# Logarithmic self-blocking of native-oxide clean-up

## Statement

Clean-up is the consumption of the native oxide of a semiconductor by a metal precursor. Trimethylaluminium (TMA), $\mathrm{Al(CH_3)_3}$, is taken to convert the oxide into alumina, which then separates the remaining oxide from the gas. If alumina of thickness $h$ attenuates the conversion rate by the factor $\exp(-h/L)$, with a constant attenuation length $L$, then under premises 1–5 below

$$
h(t)=L\ln\!\left(1+\frac{kt}{L}\right),\qquad 0\le t\le t_* . \tag{1}
$$

Here $k$ is the initial growth rate of the alumina, and $t$ is the cumulative time of exposure to TMA at a fixed pressure $p_0$. A train of $n$ pulses of length $\tau$ gives $t=n\tau$; the purges between pulses do not count.

The law ends when the native oxide, of initial thickness $d_0$, is exhausted. The alumina thickness and the exposure time at that point are

$$
h_*=\rho\,d_0,\qquad t_*=\frac{L}{k}\left(e^{\rho d_0/L}-1\right), \tag{2}
$$

where $\rho$ is the volume of alumina formed per volume of oxide consumed. For $t>t_*$ the thickness stays at $h_*$. The reaction thus slows itself without coming to a halt before exhaustion, and the exposure needed for complete clean-up rises exponentially with the initial oxide thickness.

## Premises

1. **Geometry.** A flat, inert substrate carries a laterally uniform native oxide of thickness $d$. The alumina forms a uniform layer of thickness $h$ between this oxide and the gas. Both thicknesses are continuous variables, defined as volume per unit area. Initially $d=d_0$ and $h=0$.

2. **Chemistry.** The native oxide is treated as a single compound $\mathrm{M_2O_3}$, where M stands for Ga or As. It reacts by the net ligand exchange
$$
\mathrm{M_2O_3+2\,Al(CH_3)_3\longrightarrow Al_2O_3+2\,M(CH_3)_3},
$$
and the methylated product leaves the surface. No oxidant is supplied, and no other reaction deposits or removes material. The volumes per oxygen atom, $v_{\mathrm{ox}}$ in the native oxide and $v_{\mathrm A}$ in the alumina, are constants.

3. **Supply.** TMA is an ideal gas of molecular mass $m$ and partial pressure $p$ at the surface. The incident molecules have a Maxwell distribution at the constant surface temperature $T$. On the bare oxide a fraction $s>0$ of them reacts. This fraction is independent of $p$, and independent of $d$ as long as $d>0$.

4. **Attenuation.** The alumina multiplies the reaction probability by a factor $\theta(h)$, with $\theta(0)=1$. Each added slice $\mathrm dh$ lowers this factor by the fraction $\mathrm dh/L$, where $L>0$ is constant. Hence $\mathrm d\theta/\mathrm dh=-\theta/L$, or $\theta=e^{-h/L}$.

5. **No storage.** The rate follows the instantaneous pressure. The layers store no TMA and do not change during a purge, when $p=0$. The reaction stops when $d=0$.

## Derivation

### Step 1. The oxygen balance

Per unit area, the native oxide holds $d/v_{\mathrm{ox}}$ oxygen atoms and the alumina holds $h/v_{\mathrm A}$. By premise 2 oxygen neither enters nor leaves the two layers, so the sum keeps its initial value:

$$
\frac{d}{v_{\mathrm{ox}}}+\frac{h}{v_{\mathrm A}}=\frac{d_0}{v_{\mathrm{ox}}}.
$$

Solving for $d$ gives

$$
d=d_0-\frac{h}{\rho},\qquad \rho=\frac{v_{\mathrm A}}{v_{\mathrm{ox}}}. \tag{3}
$$

The single variable $h$ therefore describes both layers. The oxide is exhausted when $h=\rho d_0$, which is the first part of Eq. (2).

### Step 2. The rate equation

The number density of the gas is $p/k_{\mathrm B}T$, where $k_{\mathrm B}$ is the Boltzmann constant. The flux onto the surface is this density times the average of the normal velocity component $w$, with contributions from the molecules that move towards the surface:

$$
\Phi=\frac{p}{k_{\mathrm B}T}\int_0^\infty w\,\sqrt{\frac{m}{2\pi k_{\mathrm B}T}}\;e^{-mw^2/2k_{\mathrm B}T}\,\mathrm dw=\frac{p}{\sqrt{2\pi m k_{\mathrm B}T}}. \tag{4}
$$

By premises 3 and 4, the number of molecules that react per unit area and time is $s\Phi e^{-h/L}$. Two TMA molecules transfer three oxygen atoms to the alumina, so each reacting molecule adds the volume $\tfrac32 v_{\mathrm A}$. Let $t_{\mathrm c}$ be the clock time, which runs through pulses and purges alike. For $h<h_*$,

$$
\frac{\mathrm dh}{\mathrm dt_{\mathrm c}}=\kappa\,p(t_{\mathrm c})\,e^{-h/L},\qquad \kappa=\frac{3\,v_{\mathrm A}\,s}{2\sqrt{2\pi m k_{\mathrm B}T}}. \tag{5}
$$

Setting $h=0$ and $p=p_0$ identifies the initial growth rate:

$$
k=\kappa p_0=\tfrac32\,v_{\mathrm A}\,s\,\Phi(p_0). \tag{6}
$$

### Step 3. Integration

Introduce $u=e^{h/L}$, which is a one-to-one function of $h$ and starts at $u=1$. The chain rule and Eq. (5) give

$$
\frac{\mathrm du}{\mathrm dt_{\mathrm c}}=\frac{e^{h/L}}{L}\,\frac{\mathrm dh}{\mathrm dt_{\mathrm c}}=\frac{\kappa\,p(t_{\mathrm c})}{L}.
$$

The right side does not contain $u$. For any piecewise continuous pressure history, direct integration therefore gives the unique continuous solution $u=1+\kappa E/L$, that is,

$$
h=L\ln\!\left(1+\frac{\kappa E}{L}\right),\qquad E=\int_0^{t_{\mathrm c}}p(t')\,\mathrm dt'. \tag{7}
$$

Two pulse sequences with the same exposure $E$ thus produce the same thickness, whatever their pulse shapes and purge lengths. For rectangular pulses of height $p_0$ the exposure is $E=p_0t$, so $\kappa E=kt$, and Eq. (7) becomes Eq. (1).

### Step 4. Early and late growth

Put $x=kt/L$. Integrating the inequality $1-y\le 1/(1+y)\le 1$ over $y$ from $0$ to $x$ gives $x-x^2/2\le\ln(1+x)\le x$. Hence

$$
kt\left(1-\frac{kt}{2L}\right)\le h\le kt .
$$

Growth is linear for $t\ll L/k$, with a relative deviation of at most $kt/2L$.

For late times write $\ln(1+x)=\ln x+\ln(1+1/x)$ and apply the upper bound to the last term:

$$
0\le h-L\ln\frac{kt}{L}\le\frac{L^2}{kt}.
$$

For $L/k\ll t\le t_*$, a plot of $h$ against $\ln t$ therefore approaches a straight line of slope $L$. The rate constant $k$ shifts this line without changing its slope. Since the logarithm is unbounded, Eq. (1) reaches any finite $h_*$ in a finite time.

### Step 5. Exhaustion

Inverting Eq. (1) gives the exposure time needed to reach a thickness $h$:

$$
t=\frac{L}{k}\left(e^{h/L}-1\right). \tag{8}
$$

Inserting $h_*=\rho d_0$ yields the second part of Eq. (2). By premise 5 the thickness remains $h_*$ afterwards, which completes the proof of the statement.

The strength of the blocking is measured by $b=\rho d_0/L$. Without attenuation the oxide would be consumed in the time $t_0=h_*/k$. With attenuation, half of it is consumed in the time $t_{1/2}$ given by Eq. (8) at $h=h_*/2$. Using $e^b-1=(e^{b/2}-1)(e^{b/2}+1)$ in the second ratio,

$$
\frac{t_*}{t_0}=\frac{e^b-1}{b},\qquad \frac{t_{1/2}}{t_*}=\frac{1}{e^{b/2}+1}. \tag{9}
$$

Equation (2) can also be written $t_*+L/k=(L/k)\,e^{\rho d_0/L}$. Each additional oxide thickness $(L/\rho)\ln 2$ therefore doubles $t_*+L/k$.

### Step 6. Growth per pulse

Define the dimensionless dose per pulse $a=k\tau/L$. For $n\tau\le t_*$, the thickness after pulse $n$ and the increment $\Delta h_n=h_n-h_{n-1}$ are

$$
h_n=L\ln(1+na),\qquad \Delta h_n=L\ln\!\left(1+\frac{1}{n-1+1/a}\right). \tag{10}
$$

The increments decrease with every pulse. For $y>0$ the integral $\ln(1+y)=\int_0^y \mathrm dz/(1+z)$ lies between $y/(1+y)$ and $y$. With $y=1/(n-1+1/a)$ this gives

$$
\frac{L}{n+1/a}<\Delta h_n<\frac{L}{n-1+1/a}. \tag{11}
$$

For $n\gg 1$ and $n\gg 1/a$ both bounds approach $L/n$, so the late increments become independent of the dose per pulse.

The oxide is exhausted during pulse number

$$
N_*=\left\lceil\frac{e^b-1}{a}\right\rceil, \tag{12}
$$

where $\lceil\cdot\rceil$ denotes rounding up to an integer. This pulse adds the remainder $h_*-h_{N_*-1}$, and later pulses add nothing.

### Step 7. Apparent saturation

Call the growth apparently saturated once a single pulse adds less than a chosen threshold $\delta$, with $0<\delta\le\Delta h_1$. By Eq. (10), the condition $\Delta h_n<\delta$ is equivalent to

$$
n-1+\frac1a>\frac{1}{e^{\delta/L}-1}.
$$

The smallest integer that satisfies it is

$$
n_\delta=\left\lfloor\frac{1}{e^{\delta/L}-1}-\frac1a\right\rfloor+2, \tag{13}
$$

where $\lfloor\cdot\rfloor$ denotes rounding down. This number does not contain $d_0$, whereas $N_*$ increases without bound with $d_0$. If $n_\delta<N_*$, the growth appears saturated while a native oxide of thickness $d_0-h_{n_\delta}/\rho>0$ still lies beneath the alumina.

## Numerical illustration

Consider a model of the native oxide on GaAs(001) at $T$ = 570 K under repeated rectangular TMA pulses, with molecular mass $m$ = 72.09 amu. The parameters in the following table are assumed, so the results are those of the model and are not measured properties of GaAs.

| Parameter | Assumed value |
|---|---|
| Initial oxide thickness $d_0$ | 2.0 nm |
| Volume per oxygen atom in the native oxide, $v_{\mathrm{ox}}$ | 0.020 nm³ |
| Volume per oxygen atom in the alumina, $v_{\mathrm A}$ | 0.016 nm³ |
| Attenuation length $L$ | 0.3 nm |
| Reaction probability on the bare oxide, $s$ | 0.001 |
| Pulse pressure $p_0$ | 10 Pa |
| Pulse length $\tau$ | 0.1 s |
| Threshold $\delta$ | 0.01 nm |

Equation (4) gives a flux of 1.30 × 10¹⁹ molecules per cm² and second during a pulse. The initial growth rate from Eq. (6) is $k$ = 3.12 nm/s. The crossover time from linear to logarithmic growth is $L/k$ = 0.0962 s, and the dose per pulse is $a$ = 1.04.

The volume ratio is $\rho$ = 0.800, so complete clean-up leaves $h_*$ = 1.60 nm of alumina, and $b$ = 5.33. Equations (2) and (12) give $t_*$ = 19.8 s, reached during pulse $N_*$ = 199. Equations (10) and (3) give the course of the reaction, with the last row taken at exhaustion:

| Pulse $n$ | Alumina $h_n$ (nm) | Added by this pulse (nm) | Remaining oxide $d$ (nm) |
|---|---|---|---|
| 1 | 0.214 | 0.214 | 1.733 |
| 2 | 0.337 | 0.124 | 1.578 |
| 3 | 0.425 | 0.0873 | 1.469 |
| 10 | 0.730 | 0.0287 | 1.087 |
| 30 | 1.042 | 0.00985 | 0.698 |
| 100 | 1.396 | 0.00299 | 0.255 |
| 199 | 1.600 | 3.5 × 10⁻⁴ | 0 |

Without attenuation the oxide would be consumed in $t_0$ = 0.513 s. By Eq. (9), self-blocking lengthens this time by a factor of 38.6. Half of the oxide is gone after $t_{1/2}$ = 1.29 s, which is 6.50 % of the exposure needed to remove all of it. Each further 0.260 nm of initial oxide would double $t_*+L/k$.

By Eq. (13), the growth per pulse first falls below the threshold at pulse $n_\delta$ = 30, before exhaustion. At this apparent saturation the model surface still carries 0.698 nm of native oxide, or 34.9 % of the initial thickness, and its removal takes another 169 pulses.

The plot below shows $h$ against $t$ on a logarithmic time axis for $k$ = 3.12 nm/s and $L$ = 0.3 nm, together with the early form $kt$ and the late form $L\ln(kt/L)$, each limited to the range from zero to $h_*$ = 1.60 nm. Around $t=L/k$ the thickness passes from the unattenuated growth to the straight line of slope $L$ in $\ln t$. Nothing distinguishes the apparent saturation at $n_\delta\tau$ = 3.0 s on this curve, which keeps rising along the same line until the oxide is exhausted at $t_*$ = 19.8 s.

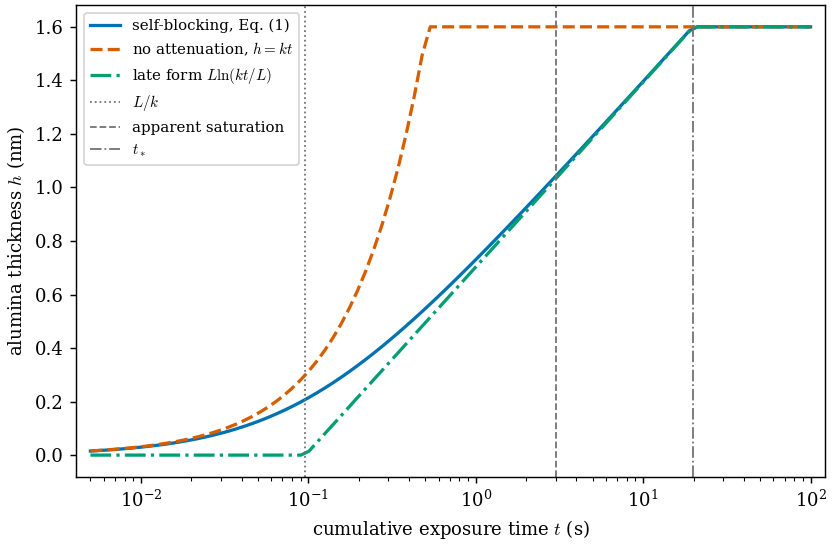

